# Coercive field of a two-cell ferroelectric memory oxide

**Question.** A model ferroelectric memory-oxide film consists of two identical, coupled cells with polarisations $P_1$ and $P_2$ along the film normal. Ideal electrodes impose the same field $E$ on both cells. The free energy, divided by the volume of one cell, is

$$g=\sum_{i=1}^{2}\left[-\frac a2P_i^2+\frac b4P_i^4-EP_i\right]+\frac k2(P_1-P_2)^2,$$

with $a,b>0$ and $k>a/2$. The polarisations relax as $\dot P_i=-\Gamma\,\partial g/\partial P_i$ with $\Gamma>0$. The film starts in the state $P_1=P_2=P_s>0$ at $E=0$, and $E$ is then lowered quasi-statically. Find the field $-E_c$ at which the film reverses, and compare it with the general result for one uniform polarisation with energy density

$$G=-\frac a2P^2+\frac b4P^4-EP .$$

Assumed parameters of the model are $P_s=$ 0.2 C/m², zero-field susceptibility of the polar state $\chi=$ 30, and $k/a=$ 0.8. The film thickness is 10 nm. SI units are used, with $\chi=\varepsilon_0^{-1}\,dP/dE$ taken at $E=0$, $P=P_s$.

## Solution

**1. All stationary states are uniform (3 marks).** Subtracting the two derivatives of $g$ gives

$$\frac{\partial g}{\partial P_1}-\frac{\partial g}{\partial P_2}=(P_1-P_2)\left[b(P_1^2+P_1P_2+P_2^2)-a+2k\right].$$

Since $P_1^2+P_1P_2+P_2^2\ge0$, the bracket is at least $2k-a>0$. A stationary state therefore has $P_1=P_2=P$, and

$$E=-aP+bP^3 .$$

The same bracket, multiplied by $-\Gamma$, is the growth rate of $P_1-P_2$. Any difference between the cells decays, so the reversal is uniform.

**2. Stability (3 marks).** On the uniform states the matrix of second derivatives of $g$ has the eigenvalues

$$\lambda_u=3bP^2-a,\qquad \lambda_n=3bP^2-a+2k,$$

for the modes $(1,1)$ and $(1,-1)$. Because $k>0$, the uniform mode softens first. Starting from $P_s=\sqrt{a/b}$, the state stays stable until $\lambda_u=0$, at

$$P_m=\sqrt{\frac{a}{3b}}=\frac{P_s}{\sqrt3}.$$

**3. Reversal field (4 marks).** Inserting $P_m$ into the equation of state gives $E=-E_c$ with

$$E_c=\frac{2a^{3/2}}{3\sqrt{3b}}=\frac{2aP_s}{3\sqrt3}.$$

To see where the film goes, factorise the equation of state:

$$E+E_c=b(P-P_m)^2(P+2P_m).$$

For $E<-E_c$ the left side is negative, so $P<-2P_m$. There $\lambda_u>12bP_m^2-a=3a>0$, so $E(P)$ is monotonic and one stationary state remains. It is stable and has negative polarisation. Since $g$ grows without bound at large $|P_i|$ and decreases along the motion, the film relaxes to this state.

Step 3 is illustrated by the equation of state, plotted as $E/E_c$ against $P/P_s$; in these units the curve is the same for all $a,b>0$. The line $E=-E_c$ touches the curve at its local minimum, $P=P_m$, and crosses it at $P=-2P_m$. Below this line only the branch of negative polarisation remains.

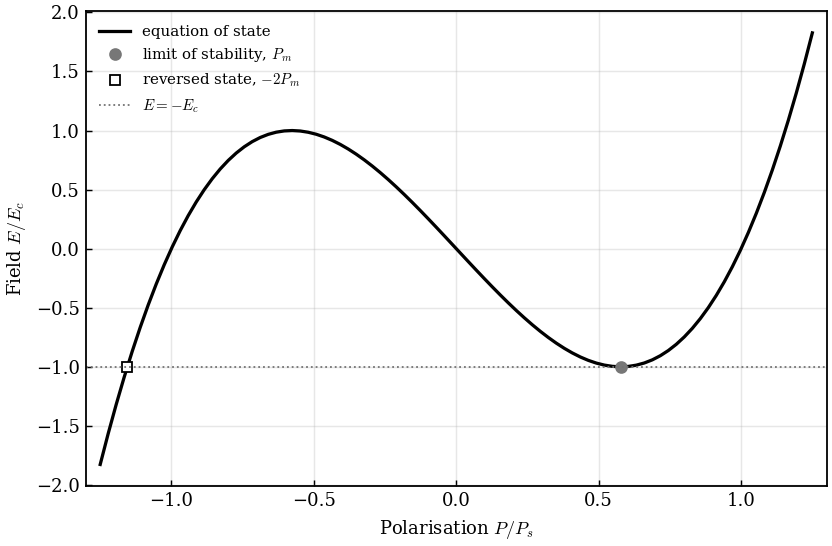

**4. Susceptibility form (2 marks).** Differentiating the equation of state at $P_s$ gives

$$\frac{1}{\varepsilon_0\chi}=\left.\frac{dE}{dP}\right|_{P_s}=3bP_s^2-a=2a .$$

Hence $a=1/(2\varepsilon_0\chi)$ and

$$\boxed{E_c=\frac{P_s}{3\sqrt3\,\varepsilon_0\chi}}$$

**5. Closed form of the branch (3 marks).** Set $P=(2P_s/\sqrt3)\cos\varphi$. With $4\cos^3\varphi-3\cos\varphi=\cos3\varphi$, the equation of state becomes $\cos3\varphi=E/E_c$. The initially occupied branch is

$$P(E)=\frac{2P_s}{\sqrt3}\cos\left[\frac13\arccos\frac{E}{E_c}\right],\qquad -E_c\le E\le0 .$$

**6. Numbers (3 marks).** The coefficients are $a=$ 1.88 × 10⁹ V m/C and $b=a/P_s^2=$ 4.71 × 10¹⁰ V m⁵/C³. They give

$E_c=$ 1.45 × 10⁸ V/m,

which corresponds to a voltage of magnitude 1.45 V across the film.

| State | $E/E_c$ | $P$ (C/m²) | $\lambda_u/a$ | $\lambda_n/a$ |
|---|---:|---:|---:|---:|
| Initial | 0 | 0.2 | 2 | 3.60 |
| Halfway in field | −1/2 | 0.177 | 1.35 | 2.95 |
| Limit of stability | −1 | 0.115 | 0 | 1.60 |
| Reversed | −1 | −0.231 | 3 | 4.60 |

**7. Comparison with the general result (2 marks).** For $P_1=P_2=P$ the coupling term vanishes and $g=2G(P)$. The factor 2 changes neither the stationary points nor the signs of the curvature along $P$. The single-polarisation energy therefore has the same limit of stability,

$$G'(P_m)=G''(P_m)=0\quad\text{at}\quad E=-\frac{2a^{3/2}}{3\sqrt{3b}},$$

for every $a,b>0$. The two-cell model reproduces this field exactly. The coupling $k$ raises the stiffness of the non-uniform mode and drops out of $E_c$. By the symmetry $(P_i,E)\to(-P_i,-E)$, reversal from the negative state occurs at $+E_c$.